# Subthreshold-weighted threshold of a doped tapered fin

**The statement under comment.** An n-channel fin of height $H$ is divided into thin horizontal slices that conduct in parallel. If the slices share one prefactor and one slope factor $n$, and their thresholds spread linearly with height over a range $D\ge 0$ about the mean $V_{\rm mean}$, the fin has the subthreshold threshold

$$V_{\rm eff}=V_{\rm mean}-\frac{nkT}{q}\ln\frac{\sinh z}{z},\qquad z=\frac{qD}{2nkT}.$$

Here $q>0$ is the elementary charge, and $\sinh z/z$ takes its limit 1 at $z=0$. Voltages are measured from the grounded source.

## Comment 1. On "the threshold of the fin"

Several thresholds are present, so a single one needs a definition. Let $y$ run from 0 to $H$, and let the current per unit height be

$$j(y)=j_0\exp\!\left[\frac{q\,(V_G-V_T(y))}{nkT}\right],$$

with $j_0$ and $n$ independent of $y$. No current passes between slices, so the total is $I=\int_0^H j\,dy$.

Define $V_{\rm eff}$ as the threshold of a uniform fin that has the same $H$, $j_0$ and $n$ and carries the same current:

$$Hj_0\,e^{q(V_G-V_{\rm eff})/nkT}=\int_0^H j_0\,e^{q(V_G-V_T(y))/nkT}\,dy .$$

The factor $j_0e^{qV_G/nkT}$ cancels. What remains is

$$e^{-qV_{\rm eff}/nkT}=\frac1H\int_0^H e^{-qV_T(y)/nkT}\,dy .$$

The gate voltage has dropped out. Hence $V_{\rm eff}$ is a constant of the subthreshold regime, and $d\ln I/dV_G=q/(nkT)$, as in each slice. Under these premises the spread shifts the logarithmic current curve without changing its slope.

## Comment 2. On the missing integral

Put $V_T=V_{\rm mean}+D\,(y/H-\tfrac12)$ and $s=2y/H-1$. Then $dy/H=ds/2$ and $V_T=V_{\rm mean}+Ds/2$, so

$$\frac1H\int_0^H e^{-qV_T/nkT}dy=e^{-qV_{\rm mean}/nkT}\,\frac12\int_{-1}^{1}e^{-zs}\,ds=e^{-qV_{\rm mean}/nkT}\,\frac{\sinh z}{z}.$$

Taking the logarithm and multiplying by $-nkT/q$ gives the stated result. Turning the fin upside down replaces $s$ by $-s$ and leaves the integral unchanged.

## Comment 3. On "below the mean"

The power series

$$\frac{\sinh z}{z}=\sum_{m=0}^{\infty}\frac{z^{2m}}{(2m+1)!}$$

begins with 1 and has positive further terms for $z>0$. Its logarithm is then positive, so $V_{\rm eff}<V_{\rm mean}$ when $D>0$. At $D=0$ the two are equal.

The same series gives a limit to the lowering. We have $(2m+1)!\ge 6^m m!$: both sides are 1 at $m=0$, and going from $m$ to $m+1$ multiplies the left side by $(2m+2)(2m+3)$ and the right side by $6(m+1)$, which is no larger. Therefore $\sinh z/z\le e^{z^2/6}$ and

$$0\le V_{\rm mean}-V_{\rm eff}\le\frac{qD^2}{24\,nkT}.$$

The upper bound is also the leading term as $z\to0$.

For a wide spread, write $\sinh z=\tfrac12e^z(1-e^{-2z})$. With $V_{\min}=V_{\rm mean}-D/2$ this turns the result into

$$V_{\rm eff}=V_{\min}+\frac{nkT}{q}\ln\frac{2z}{1-e^{-2z}} .$$

Since $1-e^{-2z}<2z$ for $z>0$, the logarithm is positive. The fin threshold thus lies above that of its most conductive slice: all other slices carry less current per unit height.

## Comment 4. On the word "weighted"

The current-weighted arithmetic mean of the thresholds is a different quantity. It is

$$V_w=\frac{\int_0^H V_T\,j\,dy}{\int_0^H j\,dy}=V_{\rm mean}-\frac D2\left(\coth z-\frac1z\right).$$

To compare the two, let $K(z)=\ln(\sinh z/z)$. Since $\sinh z/z=\tfrac12\int_{-1}^1e^{zs}ds$, the derivative $K'(z)=\coth z-1/z$ is the mean of $s$ under the weight $e^{zs}$, and $K''(z)$ is its variance, which is positive. With $D/2=(nkT/q)z$,

$$V_{\rm eff}-V_w=\frac{nkT}{q}\,[zK'(z)-K(z)]=\frac{nkT}{q}\int_0^z tK''(t)\,dt>0\qquad(z>0).$$

So $V_w<V_{\rm eff}<V_{\rm mean}$. The quantity that reproduces the current is $V_{\rm eff}$, because it averages exponentials before taking the logarithm.

## Comment 5. On "thresholds spread linearly"

Linearity follows from a depletion model. Its premises are:

- The fin has a uniform density $N_A$ of ionized acceptors and permittivity $\varepsilon$.
- Two side gates at equal potential act through a capacitance $C$ per unit area on each side.
- In each slice the field is horizontal, and vertical potential gradients are dropped from Poisson's equation.
- Mobile charge is dropped from Poisson's equation.

Let $x$ be measured from the middle of a slice of width $w$, and let $\psi=0$ denote the neutral acceptor-doped body in equilibrium with the source. The charge density is $-qN_A$, so

$$\frac{d^2\psi}{dx^2}=\frac{qN_A}{\varepsilon},\qquad \psi'(0)=0,$$

$$\psi(x)=\psi_s-\frac{qN_A}{2\varepsilon}\left(\frac{w^2}{4}-x^2\right).$$

Each gate balances half the acceptor charge. If $V_0$ is the constant gate offset, including work functions and any fixed interface charge, then

$$C\,(V_G-V_0-\psi_s)=\frac{qN_Aw}{2}.$$

Define the slice threshold as the gate voltage at which $\psi_s$ reaches a fixed reference $\psi_r$:

$$V_T(w)=V_0+\psi_r+\frac{qN_Aw}{2C}.$$

This is linear in $w$. If the width grows linearly with height from $w_1$ to $w_2$, the threshold is linear in height as well, with

$$D=\frac{qN_A(w_2-w_1)}{2C}.$$

The mean threshold is that of the mean width. Moreover $\psi_s-\psi_r=V_G-V_T$, so the surface potential follows the gate one to one. This model therefore has $n=1$.

## Comment 6. On "equal prefactors"

This premise does not follow from the electrostatics. Take Boltzmann electrons with density $n_0e^{q(\psi-\phi)/kT}$, where $\phi$ is the quasi-Fermi voltage. It rises from 0 at the source to $V_D$ at the drain. Let mobility $\mu$, $n_0$ and channel length $L$ be common to all slices, and let $\psi$ be constant along the channel.

At the source the electron charge per unit height and length is

$$Q=q\,n_0\,e^{q\psi_s/kT}\,\ell(w),\qquad \ell(w)=\int_{-w/2}^{w/2}\exp\!\left[-\frac{w^2/4-x^2}{2\lambda^2}\right]dx,\qquad \lambda^2=\frac{\varepsilon kT}{q^2N_A}.$$

Current continuity along the channel gives

$$j=\frac{\mu Q}{L}\int_0^{V_D}e^{-q\phi/kT}d\phi=\frac{\mu Q}{L}\,\frac{kT}{q}\left(1-e^{-qV_D/kT}\right).$$

Hence the prefactor is proportional to $\ell(w)$, an effective width. Two tendencies compete in it: a wider slice has more cross-section, but its middle lies at a lower potential.

The unequal prefactors can be kept. Let angle brackets denote the mean over height, and choose $\langle\ell\rangle$ as the prefactor of the equivalent uniform fin. The threshold then changes from $V_{\rm eff}$ to $V_{\rm eff}+\delta$, where

$$\delta=-\frac{kT}{q}\ln\frac{\langle \ell\,e^{-qV_T/kT}\rangle}{\langle\ell\rangle\,\langle e^{-qV_T/kT}\rangle}.$$

If $\ell$ is constant, the fraction is 1 and $\delta=0$. The closed formula is recovered.

## Comment 7. On a germanium fin

Consider a germanium fin whose width grows linearly from 8 nm to 20 nm, with $N_A=$ 10¹⁸ cm$^{-3}$ and $T=$ 300 K. The relative permittivity is 16.2 (compiled value, Ioffe Institute). The gate insulator is a model layer of assumed thickness 2 nm and assumed relative permittivity 4, treated as a parallel plate on each side. The thresholds below are therefore results of this model.

| Quantity | Value |
|---|---|
| Thermal voltage $kT/q$ | 25.9 mV |
| Gate capacitance per side $C$ | 17.7 fF/µm² |
| Threshold range $D$ | 54.3 mV |
| $z=qD/(2kT)$ | 1.05 |
| Current ratio $\sinh z/z$ | 1.19 |
| Lowering $V_{\rm mean}-V_{\rm eff}$ | 4.59 mV |
| Upper bound $qD^2/(24kT)$ | 4.75 mV |
| $V_{\rm mean}-V_w$ | 8.87 mV |

With equal prefactors, the tapered fin carries 1.19 times the subthreshold current of a straight fin of the mean width 14 nm. Its threshold is lower by 4.59 mV. Using the current-weighted arithmetic mean instead would give a lowering of 8.87 mV and so overstate the current.

The lowering $V_{\rm mean}-V_{\rm eff}$ stays close to its upper bound at small spread and falls increasingly below it as $D$ grows. The figure shows both against $D$, together with $V_{\rm mean}-V_w$, for equal prefactors, $n=1$ and $T=$ 300 K; the vertical line marks the threshold range of this fin. The current-weighted mean gives the larger lowering throughout, and its distance from $V_{\rm eff}$ widens with the spread.

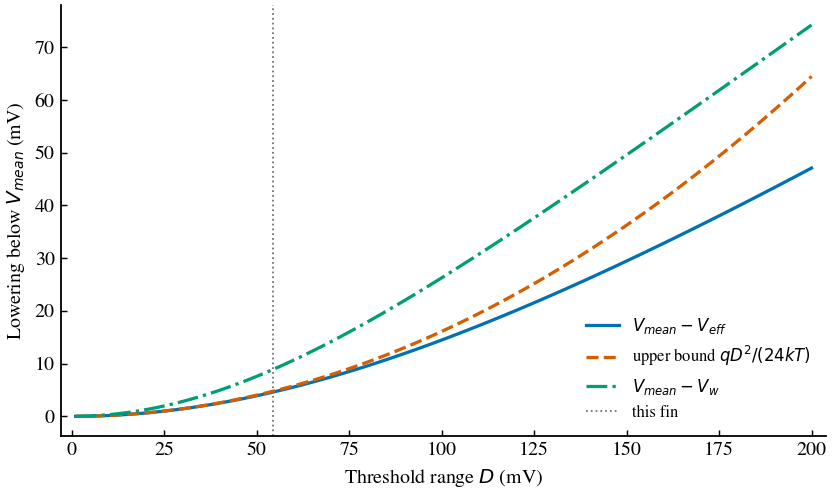

Now test the prefactors. The length $\lambda$ is 4.81 nm. The effective width $\ell$ is 6.39 nm at the narrow end, 7.29 nm at the mean width and 5.94 nm at the wide end. Keeping this variation gives $\delta=$ −0.261 mV, smaller in magnitude than the lowering from the threshold spread. The total displacement from $V_{\rm mean}$ becomes −4.85 mV, with $\langle\ell\rangle$ as reference prefactor.

The depletion premise also sets a lower end to the gate range. Holes in equilibrium with the source have density $N_Ae^{-q\psi/kT}$. At a given gate voltage, the smallest $\psi$ in the fin is at the middle of the widest slice, where it lies

$$\frac{qN_Aw_2^2}{8\varepsilon}$$

below the surface potential of that slice. This drop is 55.8 mV. To keep the hole density in the depletion solution below 0.01 of $N_A$ throughout the fin, the surface potential of the widest slice must exceed 175 mV. At the upper end of the gate range, the electron density must stay small compared with $N_A$, first at the surface of the narrowest slice, where $\psi$ is largest.